# Heat current of a four-atom FPUT ring

## Problem

A Fermi-Pasta-Ulam-Tsingou (FPUT) chain models a row of atoms with the mass of silicon, $m$ = 28.085 amu. Four atoms move along $x$ on a ring of circumference $L$ = 10 Å. Neighbours $i$ and $i+1$, a distance $r_i$ apart, are joined by a spring with

$$u(r)=\tfrac12 k_2 s^2+\tfrac13 k_3 s^3+\tfrac14 k_4 s^4,\qquad s=r-a .$$

The spring parameters are assumed: $a$ = 2.5 Å, $k_2$ = 5 eV/Å², $k_3$ = −10 eV/Å³ and $k_4$ = 20 eV/Å⁴. At one instant the atoms have these cell coordinates and velocities:

| Atom | $x_i$ (Å) | $v_i$ (m/s) |
|---|---|---|
| 1 | 0.03 | 300 |
| 2 | 2.60 | −100 |
| 3 | 5.04 | −400 |
| 4 | 7.44 | 200 |

Find the heat current $J$ and its average along the ring, $J/L$. Positive values mean flow toward $+x$.

## Solution

### 1. Pair formula for an isolated system

Let $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$, and let $\mathbf F_{ij}=-\mathbf F_{ji}$ be the force on $i$ from $j$, directed along $\mathbf r_{ij}$. Each atom gets half of its pair energies:

$$e_i=\tfrac12 m v_i^2+\tfrac12\sum_{j\ne i}u(r_{ij}).$$

Newton's law gives $m\dot{\mathbf v}_i=\sum_j\mathbf F_{ij}$, and the chain rule gives $\dot u(r_{ij})=-\mathbf F_{ij}\cdot(\mathbf v_i-\mathbf v_j)$. Hence

$$\dot e_i=\sum_{j\ne i}\mathbf F_{ij}\cdot\mathbf v_i-\tfrac12\sum_{j\ne i}\mathbf F_{ij}\cdot(\mathbf v_i-\mathbf v_j)=\tfrac12\sum_{j\ne i}\mathbf F_{ij}\cdot(\mathbf v_i+\mathbf v_j).$$

Insert this into $\mathbf J=\frac{d}{dt}\sum_i\mathbf r_ie_i$ and average the double sum with its copy in which $i$ and $j$ are swapped:

$$\mathbf J=\sum_i e_i\mathbf v_i+\tfrac14\sum_{i\ne j}\mathbf r_{ij}\,\mathbf F_{ij}\cdot(\mathbf v_i+\mathbf v_j).$$

The product of $\mathbf r_{ij}$ and $\mathbf F_{ij}$ keeps its sign under the swap, so the $\mathbf v_i$ and $\mathbf v_j$ terms contribute equally:

$$\boxed{\mathbf J=\sum_i e_i\mathbf v_i+\tfrac12\sum_{i\ne j}\mathbf r_{ij}\,(\mathbf F_{ij}\cdot\mathbf v_i)}$$

Positions enter through differences, so the origin drops out.

### 2. The same formula on the ring

Spring $i$ pulls atom $i$ with force $+u'(r_i)$ and atom $i+1$ with $-u'(r_i)$. The energy balance becomes

$$\dot e_i=j_{i-1}-j_i,\qquad j_i=-\tfrac12u'(r_i)\,(v_i+v_{i+1}),$$

where $j_i$ is the power passed from atom $i$ to atom $i+1$, and indices run around the ring.

Take the energy density as $\sum_i e_i\,\delta(x-x_i)$. Let the current density $j(x)$ consist of $e_iv_i\,\delta(x-x_i)$ at each atom and the constant $j_i$ along each spring. The ends of spring $i$ contribute $j_i[\delta(x-x_i)-\delta(x-x_{i+1})]$ to $\partial j/\partial x$, so the energy balance makes the continuity equation hold. On the ring, $J$ is defined as the integral of $j(x)$ over the circumference:

$$J=\sum_i e_iv_i+\sum_i r_ij_i .$$

This is the boxed formula with nearest-image separations,

$$r_i=\Delta x_i-L\left\lfloor \Delta x_i/L+\tfrac12\right\rfloor,\qquad \Delta x_i=x_{i+1}-x_i .$$

The heat current is the energy current minus $h\sum_iv_i$, with $h$ the mean enthalpy per atom. Here the velocities sum to zero, so $J$ is the heat current.

### 3. Springs

The spring force is $u'(r)=k_2s+k_3s^2+k_4s^3$.

| Spring | $r_i$ (Å) | $u$ (meV) | $u'$ (eV/Å) | $j_i$ (eV/ps) |
|---|---|---|---|---|
| 1–2 | 2.57 | 11.2 | 0.308 | −0.308 |
| 2–3 | 2.44 | 9.78 | −0.340 | −0.851 |
| 3–4 | 2.40 | 28.8 | −0.620 | −0.620 |
| 4–1 | 2.59 | 18.1 | 0.384 | −0.959 |

For spring 4–1, $\Delta x_4$ = −7.41 Å, and the nearest-image rule adds $L$.

### 4. Sums

Half of each adjoining spring energy plus the kinetic energy gives $e_1$ = 27.8 meV, $e_2$ = 12.0 meV, $e_3$ = 42.6 meV and $e_4$ = 29.3 meV. Then

- carried by moving atoms: $\sum_i e_iv_i$ = −0.0404 eV Å/ps
- passed through springs: $\sum_i r_ij_i$ = −6.84 eV Å/ps

**Result:** $J$ = −6.88 eV Å/ps, and $J/L$ = −0.688 eV/ps = −1.10 × 10⁻⁷ W. Heat flows toward $-x$ at this instant, and the springs carry the larger part.

### 5. Check: the energy moment in cell coordinates

While no atom crosses the cell boundary, the energy balance gives

$$\frac{d}{dt}\sum_i x_ie_i=\sum_ie_iv_i+\sum_i j_i\,\Delta x_i=J-Lj_4,$$

because $\Delta x_4=r_4-L$. Its value is 2.71 eV Å/ps, which has the opposite sign to $J$. On a ring, compute $J$ from the pair formula with nearest-image separations, not by differentiating the moment of wrapped coordinates.

How does the rate of the energy moment depend on where the ring is cut into a cell? The plot moves the cell boundary once around the ring, with the atoms' places on the ring, their velocities and the spring parameters held fixed, and wraps the coordinates accordingly. The rate jumps and changes sign each time the boundary passes atom 2, 3 or 4, while $J$ stays at −6.88 eV Å/ps.

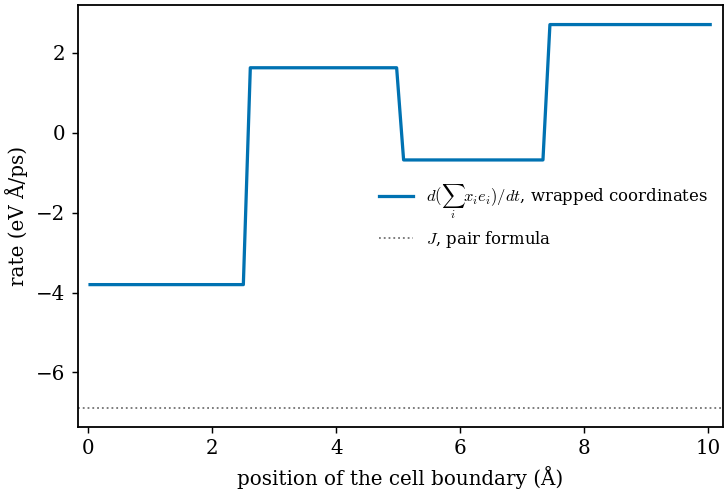

